How the vibration-rotation band of an open-shell molecule responds to six changes

The question. Take the NO 1–0 band, with its origin given as ν₀ = 1876 cm⁻¹, at T = 300 K. Represent it by a model ²Π molecule with an assumed rotational constant B = 1.7 cm⁻¹ and an assumed spin-orbit constant A = 120 cm⁻¹, both the same in v = 0 and v = 1. All results below belong to this model. What happens to the central gap and to the Q branch when Ω is raised, the gas is cooled, one atom is made heavier, B drops on excitation, the spin uncouples from the axis, or the orbital angular momentum is removed? Four comments fix the reference band, and each change then starts from it.

On "case (a)"

Angular momenta are in units of ħ and energies in cm⁻¹. The z axis lies along the bond, with unit vector n. The projections on z of the orbital angular momentum, the spin S = 1/2 and the total angular momentum J are Λ, Σ and Ω = Λ + Σ. Nuclear spin, centrifugal distortion and coupling to other electronic states are left out, and the Hamiltonian is

H = vν₀ + AΛΣ + B[(Jx − Sx)² + (Jy − Sy)²].

With u = J(J+1), its diagonal elements are

E = vν₀ + AΛΣ + B(u − Ω² + 1/2), J = |Ω|, |Ω| + 1, …  (1)

The cross term joins Ω to Ω + 1 at the same Λ and J, with phases chosen so that its element is −B√[u − Ω(Ω+1)]. Case (a) means dropping this element, and it is the premise up to change 5.

For |Λ| = 1 there are two ladders, |Ω| = 1/2 and 3/2, with ΛΣ = −1/2 and +1/2. Reversing all three projections gives a degenerate copy of each level. The copy cancels from every ratio, so strengths are quoted for one copy, with Ω > 0.

On "each Ω gives a sub-band"

The dipole is taken to lie along n, with the same vibrational matrix element for all lines. It changes neither Λ nor Σ, so ΔΩ = 0. Let J label the lower level. The line strength is |⟨J′ΩM′|n|JΩM⟩|², summed over the components of n and the space-fixed projections M and M′. The Wigner–Eckart theorem reduces it to (2J+1)⟨JΩ;10|J′Ω⟩². The Clebsch–Gordan coefficients for J′ = J − 1, J and J + 1 give

S_P = (J² − Ω²)/J,
S_Q = Ω²(2J+1)/[J(J+1)],
S_R = [(J+1)² − Ω²]/(J+1).  (2)

Since (2J+1)/u = 1/J + 1/(J+1), the Q line gains what the P and R lines lose to the Ω² terms:

S_P + S_Q + S_R = 2J + 1.

This is n·n = 1, summed over the 2J + 1 lower states. The Q line comes from the part of n along the conserved vector J. By the projection theorem that part has the signed length Ω/√u, which is the coefficient ⟨JΩ;10|JΩ⟩.

On "the central gap"

Equation (1) puts every Q line at ν₀, R(J) at ν₀ + 2B(J+1) and P(J) at ν₀ − 2BJ. The R branch begins at J = Ω. The P branch begins at J = Ω + 1, because its upper level needs J − 1 ≥ Ω. The gap between the first lines is

G = R(Ω) − P(Ω+1) = 4B(Ω+1),  (3)

and the Q branch stands in its middle.

On "the strength of the Q branch"

Give each line a weight equal to its strength times the Boltzmann factor of its lower level. This definition excludes the frequency and stimulated-emission factors of an absorption coefficient. Put b = hcB/kT and form the sums, from J = Ω upward,

Z = ∑ (2J+1) exp(−bu), Y = ∑ (2J+1) exp(−bu)/u.

By the sum rule, the Q branch holds the following share of its sub-band, with ⟨ ⟩ a thermal average:

f = Ω²Y/Z = Ω²⟨1/u⟩.  (4)

For b → 0, Z tends to 1/b, since (2J+1)dJ = du. Split Y at a value J₁ with 1 ≪ J₁² ≪ 1/b. The lower part sums to 2 ln J₁ − ψ(Ω) − ψ(Ω+1), where ψ is the digamma function. The upper part becomes the integral of exp(−bu)/u from u = J₁², which is −γ − ln(bJ₁²), with γ Euler's constant. J₁ cancels:

f ≈ Ω²bL, L = ln(1/b) − γ − ψ(Ω) − ψ(Ω+1).  (5)

The predictions below use (5), and the calculations use the sums in (4). In the reference band b = 0.00815, with L = 6.16 for Ω = 1/2 and L = 3.49 for Ω = 3/2. Paired numbers keep this order of the sub-bands.

Change 1. Ω goes from 1/2 to 3/2

Reasoning. The ladder loses its lowest rung, so the first P and R lines each move outward by 2B and the gap grows by the factor 5/3. At any J common to both ladders, S_Q grows ninefold. The share f grows by less than nine, because the lost level J = 1/2 had the largest 1/u. Equation (5) predicts nine times the ratio of the two L values, or 5.10.

Calculation. The gap goes from 10.2 to 17 cm⁻¹. At J = 3/2 the strengths (S_P, S_Q, S_R) go from (4/3, 4/15, 12/5) to (0, 12/5, 8/5), each set adding to 4. The share rises from 1.25 % to 6.54 %, a factor of 5.21.

Change 2. The temperature is halved

Reasoning. Neither (2) nor (3) contains T, so the gaps and line strengths stay. Cooling moves population to low J, where n lies closer to the direction of J. Differentiating (4) fixes the sign:

df/db = Ω²(⟨u⟩⟨1/u⟩ − 1) > 0,

by the Cauchy–Schwarz inequality. Halving T doubles b and lowers L by ln 2. The predicted factors on f are therefore 2(1 − (ln 2)/L), or 1.77 and 1.60.

A second effect opposes the first. At equal J the Ω = 3/2 ladder lies higher by D = A − 2B, so the ratio of its total weight to that of the Ω = 1/2 ladder is

ρ = exp(−hcD/kT) Z(3/2)/Z(1/2).

The Q share of the whole band is [f(1/2) + ρ f(3/2)]/(1 + ρ). Cooling drains the ladder with the larger f and so holds this share back.

Calculation. At 150 K the shares are 2.22 % and 10.7 %, up by factors of 1.77 and 1.64. The ratio ρ falls from 0.562 to 0.316. The Q share of the whole band rises from 3.16 % to 4.26 %. That factor, 1.35, is smaller than the factor for either sub-band.

The Q share of the whole band lies between those of the two sub-bands and joins the Ω = 1/2 curve as cooling drains the upper ladder. The figure shows all three shares against T on logarithmic axes, with B = 1.7 cm⁻¹ and A = 120 cm⁻¹ held fixed. Equation (5) follows the sums in (4) closely for Ω = 1/2, but for Ω = 3/2 it falls increasingly below them as the gas cools and b grows.

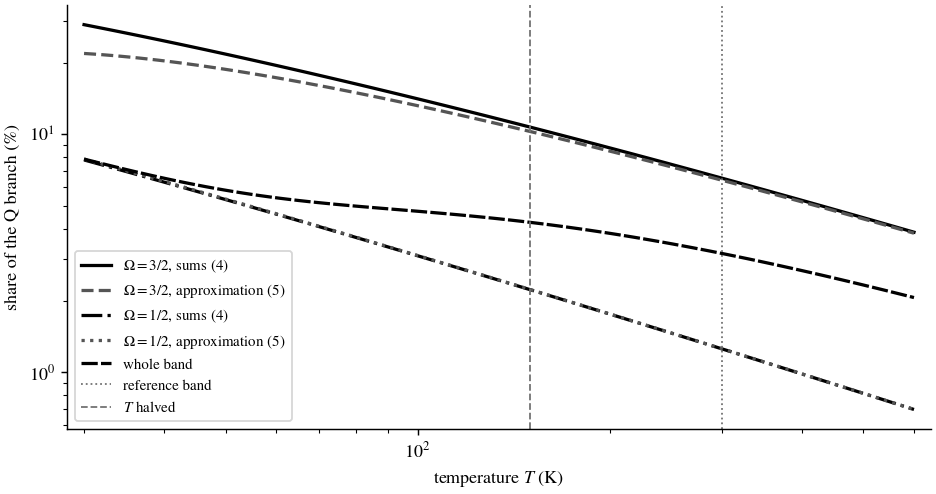

Change 3. The nitrogen atom is made heavier

Reasoning. Take a harmonic vibration, and keep the force constant and bond length fixed. Let η be the old reduced mass divided by the new one, so that η < 1. Then B becomes ηB and ν₀ becomes ν₀√η: the band moves down and both gaps shrink. The shares depend on B and T through b, so a heavier molecule acts on f as a warmer gas does. From (5), d ln f/d ln b = 1 − 1/L, and the predicted relative change is (η − 1)(1 − 1/L).

Calculation. Change the nitrogen mass from 14 to 15 amu, with oxygen at 16 amu. Then η = 0.9644, and the origin moves by −33.7 cm⁻¹. The gaps become 9.84 and 16.4 cm⁻¹. The relative changes of f are −2.99 % and −2.63 %, against the predicted −2.98 % and −2.54 %.

Change 4. B drops on vibrational excitation

Reasoning. Give v = 1 the constant B + δ, with δ < 0. The strengths contain no B and the populations belong to v = 0, so f is unchanged. The gap is the first rotational interval of v = 0 plus that of v = 1:

G = 2(2B + δ)(Ω+1).

It narrows by 2|δ|(Ω+1). The Q lines no longer coincide:

Q(J) = ν₀ + δ(u − Ω² + 1/2).

They fan out toward lower wavenumber. The first has the greatest weight, since both S_Q and the Boltzmann factor fall with J. Because uS_Q = Ω²(2J+1), the weighted mean of u over the Q branch is Z/Y = Ω²/f, and the centroid moves by

δ(Ω²/f − Ω² + 1/2).

Equation (5) replaces Ω²/f by 1/(bL). The Ω = 3/2 branch, with its smaller L, should therefore move farther.

Calculation. For an assumed δ = −0.02 cm⁻¹ the gaps change by −0.060 and −0.10 cm⁻¹. The Q centroids move by −0.404 and −0.653 cm⁻¹, against the predicted −0.403 and −0.667 cm⁻¹. Each centroid shift is larger than the change in the corresponding gap.

Change 5. The spin uncouples from the axis

Reasoning. Restore the element −B√(u − 3/4) between the two ladders, and take D > 0. Levels of equal J repel. For B²(u − 3/4) ≪ D², second-order perturbation theory shifts them by ∓B²(u − 3/4)/D. The shift is linear in u, so the lower ladder acquires the rotational constant B(1 − B/D) and the upper one B(1 + B/D). By (3), the lower gap narrows by 6B²/D and the upper gap widens by 10B²/D.

The lower state becomes cos θ|1/2⟩ + sin θ|3/2⟩, with the upper state orthogonal to it and

tan 2θ = 2B√(u − 3/4)/D.

Both levels of a Q line have the same θ, and the Q amplitude is proportional to Ω. In S_Q, Ω is therefore replaced by its expectation value: 1/2 + sin²θ in the lower ladder and 3/2 − sin²θ in the upper. The weak Q branch gains and the strong one loses. For small θ the relative changes are +4θ² and −4θ²/3, with θ² ≈ B²(u − 3/4)/D². To this order, lowering A enlarges the gap changes as 1/D and the strength changes as 1/D².

Calculation. The eigenvalues of the 2 × 2 matrix are

E± = vν₀ + B(u − 3/4) ± ½√[D² + 4B²(u − 3/4)],

where J = 1/2 has no upper level. Each gap is twice the first interval of its ladder. The lower gap thus changes by D − √(D² + 12B²), and the upper by √(D² + 32B²) − √(D² + 12B²). The changes from case (a) follow, with the predictions in brackets.

For A = 120 cm⁻¹:
lower gap, −0.1486 cm⁻¹ (−0.1487)
upper gap, +0.2473 cm⁻¹ (+0.2479)
lower S_Q at J = 21/2, +9.71 % (+10.2)
upper S_Q at J = 21/2, −3.14 % (−3.40)

For A halved to 60 cm⁻¹:
lower gap, −0.3055 cm⁻¹ (−0.3064)
upper gap, +0.5056 cm⁻¹ (+0.5106)
lower S_Q at J = 21/2, +35.6 % (+43.3)
upper S_Q at J = 21/2, −10.7 % (−14.4)

Change 6. The orbital angular momentum is removed

Reasoning. With Λ = 0 the state is ²Σ, and nothing in H ties the spin to the axis. The line positions must be those of a spinless rotor with Ω = 0: a gap of 4B and no line at ν₀. Yet |Ω| = 1/2, for which (2) gives

S_Q = (2J+1)/[4J(J+1)].

This strength must therefore lie away from the centre.

Calculation. The states Ω = ±1/2 have the same diagonal rotational energy B(J + 1/2)² and are joined by −B(J + 1/2). Their sum and difference are the eigenstates. These have the rotational energy BN(N+1), with N = J − 1/2 for the sum and N = J + 1/2 for the difference.

The P and R amplitudes are even in Ω, so they join sum to sum and difference to difference, giving ΔN = ΔJ. The Q amplitude is odd in Ω and joins sum to difference. The ΔJ = 0 lines thus have ΔN = ±1 and lie at ν₀ ± B(2J+1). They are satellites, and since H has no spin-rotation term they coincide with main lines.

The group N → N + 1, at ν₀ + 2B(N+1), has these strengths from (2):

main line from J = N + 1/2: 2(N+1)(N+2)/(2N+3)
main line from J = N − 1/2: 2N(N+1)/(2N+1)
Q satellite from J = N + 1/2: 2(N+1)/[(2N+1)(2N+3)]

They add to 2(N+1), the spinless R strength counted once for each spin state. The satellite holds the fraction 1/[(2N+1)(2N+3)] of its group, which is 1/3 at N = 0, 1/15 at N = 1 and 0.207 % at N = 10. Removing Λ narrows the gap from the 10.2 cm⁻¹ of the Ω = 1/2 sub-band to 6.80 cm⁻¹, and lowers the weight at ν₀ from 3.16 % of the band to zero.